\section*{Inverse-power liquid reference: scaling and melting line}

\textbf{Conventions.} $N$ identical classical atoms fill a volume $V$ of fixed shape at temperature $T$; $\rho=N/V$, $v=1/\rho$, $\beta=1/kT$. The pair potential is
\begin{equation}
u(r)=\varepsilon\left(\frac{\sigma}{r}\right)^{n},\qquad \varepsilon,\sigma>0,\quad n>3 .
\label{u}
\end{equation}
$U$ is the mean potential energy. $F_{\rm ex}$ is the Helmholtz energy minus that of the ideal gas at the same $N,V,T$. The pressure $p$ includes the ideal part, and $Z=pV/NkT$. Results per atom are meant in the thermodynamic limit. The coupling is
\begin{equation}
\Gamma=\rho\sigma^{3}\left(\frac{\varepsilon}{kT}\right)^{3/n}.
\label{G}
\end{equation}

\subsection*{Problem 1. One variable instead of two}
Show that $F_{\rm ex}/NkT$ depends on density and temperature through $\Gamma$ alone.

\textbf{Solution.} The excess free energy follows from the configuration integral,
\begin{equation}
\beta F_{\rm ex}=-\ln\left[\frac{1}{V^{N}}\int_{V} d\mathbf r^{N}\,
\exp\Big(-\beta\sum_{i<j}u(r_{ij})\Big)\right].
\end{equation}
Measure lengths in units of the mean spacing: $\mathbf r=\rho^{-1/3}\mathbf s$. The box for $\mathbf s$ has volume $N$, whatever the density. The measure gives $d\mathbf r^{N}=\rho^{-N}d\mathbf s^{N}$, and $V\rho=N$. Each pair term becomes
\begin{equation}
\beta\varepsilon\left(\frac{\sigma\rho^{1/3}}{s}\right)^{n}
=\frac{\Gamma^{n/3}}{s^{n}} .
\label{pair}
\end{equation}
Hence
\begin{equation}
\beta F_{\rm ex}=-\ln\left[\frac{1}{N^{N}}\int d\mathbf s^{N}
\exp\Big(-\Gamma^{n/3}\sum_{i<j}s_{ij}^{-n}\Big)\right].
\end{equation}
At given $N$ the right side contains no state variable but $\Gamma$. Per atom,
\begin{equation}
\frac{F_{\rm ex}}{NkT}=\varphi(\Gamma).
\label{phi}
\end{equation}
For a crystal of given structure the integral is restricted to configurations of that phase. The restriction is imposed on $\mathbf s$, so the crystal has its own function $\varphi_s(\Gamma)$.

Two remarks on parameters follow from \eqref{G}. Since $\Gamma=\rho(\varepsilon\sigma^{n}/kT)^{3/n}$, the potential enters through the product $\varepsilon\sigma^{n}$. One may therefore fix $\sigma$ freely and let $\varepsilon$ carry the strength.

\subsection*{Problem 2. The dilute end}
Find $Z-1$ to first order in density and check that it has the scaling form.

\textbf{Solution.} To first order $Z-1=B_2\rho$, with
\begin{equation}
B_2=2\pi\int_0^\infty\left(1-e^{-\beta u(r)}\right)r^{2}\,dr .
\end{equation}
Integrate by parts. The boundary term $\tfrac13 r^{3}(1-e^{-\beta u})$ vanishes at $r=0$. At large $r$ it behaves as $r^{3-n}$ and vanishes because $n>3$. With $t=\beta u$, so that $r^{3}=\sigma^{3}(\beta\varepsilon)^{3/n}t^{-3/n}$, the rest is
\begin{equation}
B_2=\frac{2\pi}{3}\sigma^{3}(\beta\varepsilon)^{3/n}\,g_n,\qquad
g_n=\int_0^\infty t^{-3/n}e^{-t}\,dt .
\end{equation}
The number $g_n$ is the Euler gamma function at argument $1-3/n$. Multiplication by $\rho$ gives
\begin{equation}
Z-1=b\,\Gamma+\dots,\qquad b=\frac{2\pi}{3}\,g_n .
\label{b}
\end{equation}
The first-order term depends on $\Gamma$ alone, as Problem 1 requires. It also fixes the start of the isotherm without a simulation.

\subsection*{Problem 3. Energy, pressure and entropy}
Derive $U$, $p$ and the excess entropy from $\varphi$, and relate $U$ to $p$.

\textbf{Solution.} From \eqref{G},
\begin{equation}
\rho\frac{\partial\Gamma}{\partial\rho}=\Gamma,\qquad
\beta\frac{\partial\Gamma}{\partial\beta}=\frac{3}{n}\Gamma .
\end{equation}
The energy is $U=\partial(\beta F_{\rm ex})/\partial\beta$ at fixed $V$, so
\begin{equation}
\frac{U}{NkT}=\frac{3}{n}\,\Gamma\varphi'(\Gamma).
\label{U}
\end{equation}
The excess pressure is $-\partial F_{\rm ex}/\partial V$ at fixed $T$, so
\begin{equation}
Z-1=\Gamma\varphi'(\Gamma).
\label{Z}
\end{equation}
Elimination of $\varphi'$ gives
\begin{equation}
pV-NkT=\frac{n}{3}\,U .
\label{virial}
\end{equation}
The excess entropy is $S_{\rm ex}=(U-F_{\rm ex})/T$:
\begin{equation}
\frac{S_{\rm ex}}{Nk}=\frac{3}{n}\,\Gamma\varphi'-\varphi .
\end{equation}
Within one phase, $S_{\rm ex}/Nk$ is therefore constant along a line of constant $\Gamma$, that is along $\rho\propto T^{3/n}$.

\subsection*{Problem 4. One isotherm gives all states}
The compressibility factor of the fluid is known along one isotherm $T_0$. Find the free energy at any fluid state $(\rho,T)$ whose $\Gamma$ the isotherm covers.

\textbf{Solution.} The state $(\rho,T)$ has the same $\Gamma$ as the state $(\rho_0,T_0)$ with
\begin{equation}
\rho_0=\rho\left(\frac{T_0}{T}\right)^{3/n}.
\label{map}
\end{equation}
Since $Z$ depends on $\Gamma$ alone, $Z(\rho,T)=Z(\rho_0,T_0)$. Divide \eqref{Z} by $\Gamma$ and integrate from the ideal gas, where $\varphi(0)=0$:
\begin{equation}
\varphi=\int_0^{\Gamma}\frac{Z(x)-1}{x}\,dx
=\int_0^{\rho_0}\frac{Z(\rho',T_0)-1}{\rho'}\,d\rho' .
\label{int}
\end{equation}
By \eqref{b} the integrand tends to the finite value $b$ as $x\to0$. The path stays on the fluid branch by premise. With the thermal wavelength $\Lambda=h/\sqrt{2\pi m kT}$ for atoms of mass $m$, the total is
\begin{equation}
\frac{F}{NkT}=\ln(\rho\Lambda^{3})-1+\varphi(\Gamma).
\label{F}
\end{equation}

For the crystal the same integration runs between two couplings on the crystal branch. It gives $\varphi_s(\Gamma)-\varphi_s(\Gamma_1)$. One isotherm together with one known value $\varphi_s(\Gamma_1)$ then gives the crystal branch.

\subsection*{Problem 5. Response functions from the same isotherm}
Express the isothermal bulk modulus $K_T$, the thermal pressure coefficient, the thermal expansion and the excess heat capacity at constant volume through $Z(\Gamma)$.

\textbf{Solution.} Start from $p=\rho kT\,Z(\Gamma)$. At fixed $T$, $\Gamma\propto\rho$, so
\begin{equation}
K_T=\rho\left(\frac{\partial p}{\partial\rho}\right)_T
=\rho kT\,(Z+\Gamma Z').
\label{K}
\end{equation}
At fixed volume $\Gamma\propto T^{-3/n}$, so
\begin{equation}
\left(\frac{\partial p}{\partial T}\right)_V
=\rho k\left(Z-\frac{3}{n}\Gamma Z'\right).
\label{pT}
\end{equation}
The volume expansion coefficient is the ratio
\begin{equation}
\alpha=\frac{1}{K_T}\left(\frac{\partial p}{\partial T}\right)_V
=\frac{1}{T}\,\frac{Z-(3/n)\Gamma Z'}{Z+\Gamma Z'} .
\label{alpha}
\end{equation}
The energy from \eqref{virial} is $U=(3/n)NkT(Z-1)$. Its temperature derivative is
\begin{equation}
\frac{C_V^{\rm ex}}{Nk}=\frac{3}{n}\left(Z-1-\frac{3}{n}\Gamma Z'\right).
\label{C}
\end{equation}
The slope $Z'$ along one isotherm thus supplies temperature derivatives without a second isotherm.

\subsection*{Problem 6. The melting line}
Premise: the equilibrium conditions between liquid ($l$) and one crystal structure ($s$) have one solution. Find how the coexisting densities and the pressure vary with $T$.

\textbf{Solution.} Coexistence at given $T$ needs equal $p$ and equal chemical potential $\mu$. With \eqref{G} and \eqref{Z} the pressure of either phase is
\begin{equation}
p=\frac{\varepsilon}{\sigma^{3}}\left(\frac{kT}{\varepsilon}\right)^{1+3/n}\Gamma Z(\Gamma).
\label{p}
\end{equation}
The chemical potential is $\mu=F/N+pv$, so by \eqref{F}
\begin{equation}
\frac{\mu}{kT}=\ln(\rho\Lambda^{3})+\varphi+\Gamma\varphi' .
\end{equation}
Write $\ln\rho=\ln\Gamma-\ln[\sigma^{3}(\varepsilon/kT)^{3/n}]$. The last term and $\ln\Lambda^{3}$ are common to both phases and cancel. Two conditions remain:
\begin{equation}
\Gamma_l Z_l=\Gamma_s Z_s\equiv\Pi ,
\label{c1}
\end{equation}
\begin{equation}
\ln\Gamma_l+\varphi_l+\Gamma_l\varphi_l'
=\ln\Gamma_s+\varphi_s+\Gamma_s\varphi_s' .
\label{c2}
\end{equation}
Neither contains $T$. Their solution $(\Gamma_l,\Gamma_s)$ is a pair of numbers fixed by $n$ and the crystal structure. Therefore
\begin{equation}
\rho_{l,s}=\frac{\Gamma_{l,s}}{\sigma^{3}}\left(\frac{kT}{\varepsilon}\right)^{3/n}
\propto T^{3/n},
\label{rhom}
\end{equation}
\begin{equation}
p_m=\frac{\varepsilon}{\sigma^{3}}\left(\frac{kT}{\varepsilon}\right)^{1+3/n}\Pi
\propto T^{1+3/n}.
\label{pm}
\end{equation}
The ratio $v_s/v_l=\Gamma_l/\Gamma_s$ is constant along the line.

\subsection*{Problem 7. Entropy of melting}
Find the entropy change $\Delta s=s_l-s_s$ per atom and check \eqref{pm} with the Clapeyron equation.

\textbf{Solution.} Equal $\mu$ means $T\Delta s=\Delta e+p_m\Delta v$, where $e$ is the total energy per atom and $\Delta v=v_l-v_s$. By \eqref{virial},
\begin{equation}
e=\frac32 kT+\frac{3}{n}(pv-kT).
\end{equation}
At common $T$ and $p_m$ the difference is $\Delta e=(3/n)p_m\Delta v$. Hence
\begin{equation}
T\Delta s=\left(1+\frac3n\right)p_m\Delta v .
\label{L}
\end{equation}
With $p_mv_l=kTZ_l$ this becomes
\begin{equation}
\frac{\Delta s}{k}=\left(1+\frac3n\right)Z_l\left(1-\frac{\Gamma_l}{\Gamma_s}\right),
\label{ds}
\end{equation}
a constant along the melting line. The latent heat $T\Delta s$ is then proportional to $T$. The Clapeyron equation reads
\begin{equation}
\frac{dp_m}{dT}=\frac{\Delta s}{\Delta v}=\left(1+\frac3n\right)\frac{p_m}{T},
\end{equation}
whose solution is $p_m\propto T^{1+3/n}$, in agreement with \eqref{pm}.

\subsection*{Problem 8. From the reference to first principles}
Let $U_0(\mathbf r^{N})$ be the inverse-power energy and $U_1(\mathbf r^{N})$ the Born--Oppenheimer energy of the same atoms from a first-principles method. Find $F_1-F_0$ at equal $N,V,T$.

\textbf{Solution.} Mix the energies: $U_\lambda=(1-\lambda)U_0+\lambda U_1$. The kinetic prefactor does not depend on $\lambda$, so
\begin{equation}
\frac{dF}{d\lambda}=-kT\,\frac{d}{d\lambda}\ln\int d\mathbf r^{N}e^{-\beta U_\lambda}
=\langle U_1-U_0\rangle_\lambda .
\end{equation}
The average is taken with weight $e^{-\beta U_\lambda}$. If the system stays liquid for $0\le\lambda\le1$,
\begin{equation}
F_1=F_0+\int_0^1\langle U_1-U_0\rangle_\lambda\,d\lambda .
\label{TI}
\end{equation}
The scaling laws hold for $F_0$. They carry over to $F_1$ if the integral divided by $NkT$ is, in each phase, itself a function of $\Gamma$.

\subsection*{Problem 9. A reference for liquid Al}
Take $n=$ 6.7 and atoms of mass 26.98 amu. The model parameters are assumed: $\varepsilon=$ 0.15 eV and $\sigma=$ 3 \AA. The liquid isotherm at $T_0=$ 1000 K is assumed to follow
\begin{equation}
Z(\Gamma)=1+b\,\Gamma+c\,\Gamma^{n/3},
\label{model}
\end{equation}
with $b$ from \eqref{b} and an assumed $c=$ 6.4. The coexistence couplings are assumed to be $\Gamma_l=$ 1.84 and $\Gamma_s=$ 1.87.

(a) Find the reference free energy at $v=$ 17 \AA$^3$ and $T=$ 2000 K. (b) Find the response functions there. (c) Tabulate the melting line and find the latent heat at $T_0$.

\textbf{Solution.} The results belong to this model reference, not to Al itself.

\emph{(a) Free energy.} Equation \eqref{b} gives $b=$ 3.37. As $n/3>1$, the last term of \eqref{model} leaves the first-order term intact. Integration by \eqref{int} gives
\begin{equation}
\varphi(\Gamma)=b\,\Gamma+\frac{3}{n}\,c\,\Gamma^{n/3}.
\end{equation}
The requested state has $\Gamma=$ 1.49, below the assumed $\Gamma_l$. By \eqref{map} it corresponds to the density 0.0431 \AA$^{-3}$ on the isotherm $T_0$; its own density is 0.0588 \AA$^{-3}$. No simulation at the higher temperature is needed. The steps are:

\begin{tabular}{ll}
$Z$ & 21.7\\
$\varphi=F_{\rm ex}/NkT$ & 12.0\\
$F_{\rm ex}/N$ & 2.08 eV\\
$U/N=(3/n)(Z-1)kT$ & 1.60 eV\\
$p=kTZ/v$ & 35.2 GPa\\
$\Lambda$ & 0.0752 \AA\\
$F/N$ from \eqref{F} & 0.0763 eV
\end{tabular}

The last entry is $F_0/N$ in \eqref{TI}. The free energy of liquid Al at this state follows once the average in \eqref{TI} has been evaluated with the first-principles energy of Al.

\emph{(b) Response.} For \eqref{model},
\begin{equation}
\Gamma Z'=b\,\Gamma+\frac n3\,c\,\Gamma^{n/3}.
\end{equation}
Equation \eqref{K} gives $K_T=$ 100 GPa, and \eqref{alpha} gives $\alpha=$ 3.06 × 10⁻⁵ K$^{-1}$. In \eqref{C} the terms with $c$ cancel:
\begin{equation}
\frac{C_V^{\rm ex}}{Nk}=\frac3n\left(1-\frac3n\right)b\,\Gamma .
\end{equation}
Its value is 1.24.

\emph{(c) Melting line.} The exponents are $3/n=$ 0.448 for the density and $1+3/n=$ 1.45 for the pressure. The isotherm at $\Gamma_l$ gives $Z_l=$ 32.2 and $\Pi=\Gamma_lZ_l=$ 59.2. Equations \eqref{rhom} and \eqref{pm} give:

\begin{tabular}{cccc}
$T$ (K) & $v_l$ (\AA$^3$) & $v_s$ (\AA$^3$) & $p_m$ (GPa)\\
1000 & 18.8 & 18.5 & 23.6\\
2000 & 13.8 & 13.6 & 64.4\\
3000 & 11.5 & 11.3 & 116
\end{tabular}

Doubling the temperature multiplies the melting pressure by 2.73 and the coexisting densities by 1.36. From \eqref{ds}, $\Delta s=$ 0.748 $k$ per atom in each row. The latent heat at $T_0$ is 64.4 meV per atom, and it grows in proportion to $T$ along the line.

The melting pressure rises more steeply than in proportion to $T$, and the state of part (a) lies below the melting line, on the liquid side. The plot shows $p_m$ from \eqref{pm} against temperature, with $n=$ 6.7, $\varepsilon=$ 0.15 eV, $\sigma=$ 3 \AA, $c=$ 6.4 and $\Gamma_l=$ 1.84 held fixed; the point marks the pressure at $v=$ 17 \AA$^3$ and $T=$ 2000 K.

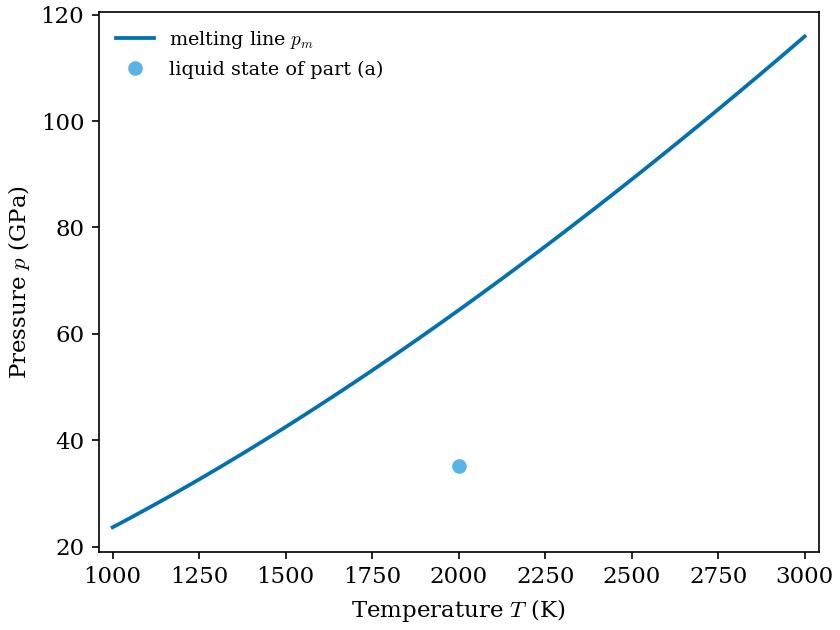

